# Lithium diffusion in a LiC₆ powder: linear and spherical encoding

## The problem

A polycrystalline model compound of composition LiC₆ consists of graphite-like layers with lithium between them. In each crystallite the diffusion tensor of lithium is axial about the layer normal $\mathbf u$. The assumed diffusivities are

- along the normal: $D_\parallel =$ 10⁻¹² m²/s,
- within the layers: $D_\perp =$ 2 × 10⁻¹¹ m²/s.

The observed nuclear spin has an assumed magnetogyric ratio $\gamma =$ 1.04 × 10⁸ rad s⁻¹ T⁻¹.

The encoding consists of three identical blocks in succession. Each block has two rectangular gradient pulses of opposite effective sign, with

- amplitude $g =$ 10 T/m,
- duration $\delta =$ 2 ms,
- separation of leading edges $\Delta =$ 10 ms.

In experiment L (linear) all three blocks point along $z$. In experiment S (spherical) they point along $x$, $y$ and $z$ in turn.

**Find** (a) the encoding strength $b$; (b) the attenuations $E_L$ and $E_S$, each being the signal divided by the signal at $g=0$ with the same timing; (c) a tensor with $D_\parallel > D_\perp$ that would give the same two attenuations.

**Premises.** Diffusion is Gaussian, and no lithium meets a crystallite boundary during the encoding. The normals are distributed isotropically, and every nucleus has equal weight in the signal. Relaxation is the same for all nuclei, and frequency offsets are refocused. The effective gradient $\mathbf G(t)$ includes the sign changes made by refocusing pulses. Radians count as dimensionless.

## Step 1: one crystallite

The transverse magnetisation, with relaxation divided out, obeys the Bloch–Torrey equation

$$\frac{\partial m}{\partial t} = -i\gamma\,\mathbf G\cdot\mathbf r\,m+\sum_{ij}D_{ij}\frac{\partial^2 m}{\partial r_i\,\partial r_j}.$$

**Pause and predict.** The gradient winds the phase into a helix. What trial solution does this suggest?

Take $m=A(t)\,e^{-i\mathbf q\cdot\mathbf r}$ with $\mathbf q(t)=\gamma\int_0^t\mathbf G\,dt'$. The time derivative of the phase cancels the gradient term. Each spatial derivative brings down $-iq_i$, which leaves

$$\frac{dA}{dt}=-\sum_{ij}q_iq_jD_{ij}\,A .$$

At the end $\mathbf q=0$, so the magnetisation is in phase everywhere and the attenuation is $A$:

$$\ln E=-\sum_{ij}b_{ij}D_{ij},\qquad b_{ij}=\int q_iq_j\,dt .$$

The encoding strength is the trace, $b=\sum_i b_{ii}$.

## Step 2: the strength of the encoding

**Pause and predict.** Sketch $q(t)$ for one block. Which three pieces does it have?

It rises linearly to $q_0=\gamma g\delta$, stays there for a time $\Delta-\delta$, and falls linearly to zero. Each ramp contributes $q_0^2\delta/3$ to the integral of $q^2$, so

$$b_1=q_0^2\left[\frac{\delta}{3}+(\Delta-\delta)+\frac{\delta}{3}\right]=\gamma^2g^2\delta^2\left(\Delta-\frac{\delta}{3}\right).$$

With the data:

- $q_0=$ 2.08 × 10⁶ m⁻¹,
- $\Delta-\delta/3=$ 9.33 ms,
- $b_1=$ 4.04 × 10¹⁰ s/m².

Because $q$ returns to zero after each block, the three blocks add:

**(a)** $b=3b_1=$ 1.21 × 10¹¹ s/m².

## Step 3: the shape of the encoding

**Pause and predict.** Both experiments have the same $b$. How do their matrices $b_{ij}$ differ?

In experiment L the one nonzero element is $b_{zz}=b$. In experiment S, $\mathbf q$ has one nonzero component at any time, so the off-diagonal integrals vanish and each diagonal element is $b/3$.

The tensor of a crystallite is

$$D_{ij}=D_\perp\delta_{ij}+(D_\parallel-D_\perp)u_iu_j .$$

Let $x=u_z$ be the cosine of the angle between the layer normal and $z$. Then

$$\ln E_L(x)=-b\left[D_\perp+(D_\parallel-D_\perp)x^2\right],$$

$$\ln E_S=-b\bar D,\qquad \bar D=\frac{\operatorname{Tr}D}{3}=\frac{2D_\perp+D_\parallel}{3}.$$

$E_S$ does not contain $x$: all crystallites attenuate alike, and the powder average leaves $E_S$ unchanged.

## Step 4: the powder average for linear encoding

For isotropic normals $x$ is uniformly distributed between $-1$ and $1$. The integrand is even, so

$$E_L=e^{-bD_\perp}\int_0^1 e^{-b(D_\parallel-D_\perp)x^2}\,dx .$$

**Pause and predict.** For $D_\parallel>D_\perp$ this integral gives an error function. What changes here, where $D_\parallel<D_\perp$?

The exponent is now positive. Define $\zeta=b(D_\perp-D_\parallel)>0$ and substitute $t=\sqrt{\zeta}\,x$:

$$E_L=e^{-bD_\perp}\sqrt{\frac{\pi}{4\zeta}}\;\operatorname{erfi}\!\left(\sqrt{\zeta}\right),\qquad \operatorname{erfi}(y)=\frac{2}{\sqrt\pi}\int_0^y e^{t^2}dt .$$

For the opposite sign, with $w=b(D_\parallel-D_\perp)>0$, the same substitution gives

$$E_L=e^{-bD_\perp}\sqrt{\frac{\pi}{4w}}\;\operatorname{erf}\!\left(\sqrt{w}\right).$$

## Step 5: the two attenuations

**Pause and predict.** Which experiment keeps more signal?

The average of $x^2$ is $1/3$, so the powder average of $\ln E_L(x)$ equals $-b\bar D=\ln E_S$. The exponential function is strictly convex, and the average of an exponential therefore exceeds the exponential of the average when the exponents differ. Hence $E_L>E_S$.

The numbers follow from the model data:

| Quantity | Value |
|---|---|
| $bD_\perp$ | 2.42 |
| $\zeta$ | 2.30 |
| $\operatorname{erfi}(\sqrt\zeta)$ | 4.77 |
| $\bar D$ | 1.37 × 10⁻¹¹ m²/s |
| $b\bar D$ | 1.66 |

**(b)** $E_L=$ 0.247 and $E_S=$ 0.191.

Their ratio is $E_L/E_S=$ 1.29. It exceeds 1, as the convexity argument requires.

## Step 6: can the pair reveal the sign of the anisotropy?

**Pause and predict.** The ratio exceeds 1 for either sign of $D_\parallel-D_\perp$. Could a tensor of the other sign reproduce both readings?

Call its elements $D'_\parallel>D'_\perp$. Equal $E_S$ at equal $b$ demands the same mean $\bar D$. With $w=b(D'_\parallel-D'_\perp)$, the mean satisfies $b\bar D=bD'_\perp+w/3$. Dividing the error-function form of $E_L$ by $E_S=e^{-b\bar D}$ gives the remaining condition

$$e^{w/3}\sqrt{\frac{\pi}{4w}}\;\operatorname{erf}\!\left(\sqrt w\right)=\frac{E_L}{E_S}.$$

A numerical root is $w=$ 2.68. The tensor elements follow from the mean and the difference:

$$D'_\parallel=\bar D+\frac{2w}{3b},\qquad D'_\perp=\bar D-\frac{w}{3b}.$$

**(c)** $D'_\parallel=$ 2.84 × 10⁻¹¹ m²/s and $D'_\perp=$ 6.30 × 10⁻¹² m²/s.

Both elements are positive, so this is an admissible diffusion tensor. The two attenuations at this one $b$ fix $\bar D$ but leave the sign of the anisotropy open. In the model compound the sign is supplied by the premise that lithium diffuses faster within the layers than across them.

The plot below shows $E_L/E_S$ against the signed anisotropy $b(D_\parallel-D_\perp)$, the only combination of $b$ and the tensor elements on which this ratio depends. The curve has its minimum of 1 at zero anisotropy and rises on both sides, so it meets the ratio 1.29 from (b) twice: at $-\zeta=$ −2.30 for the model compound and at $w=$ 2.68 for the tensor of opposite sign.

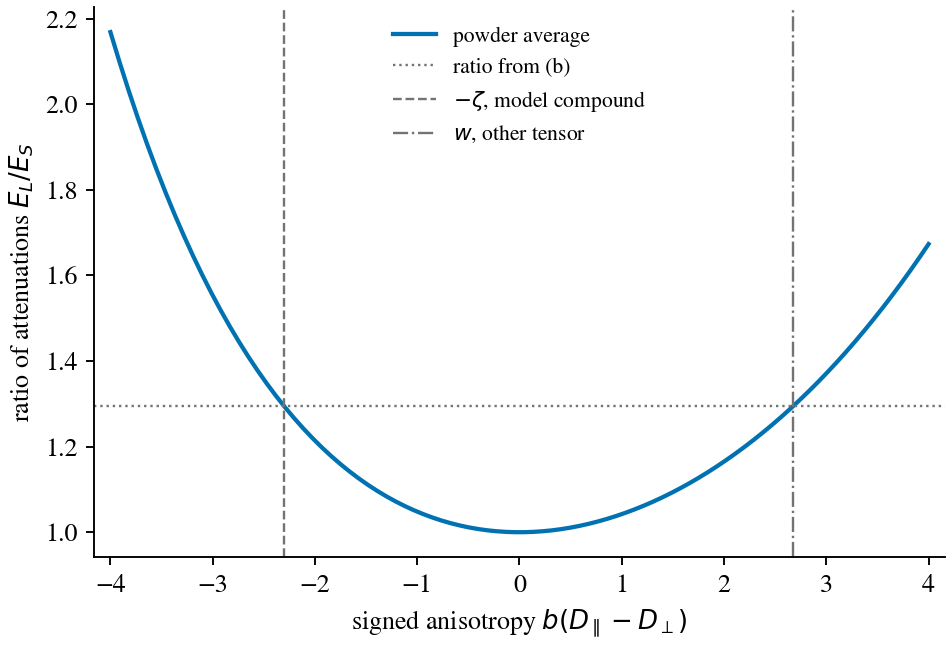

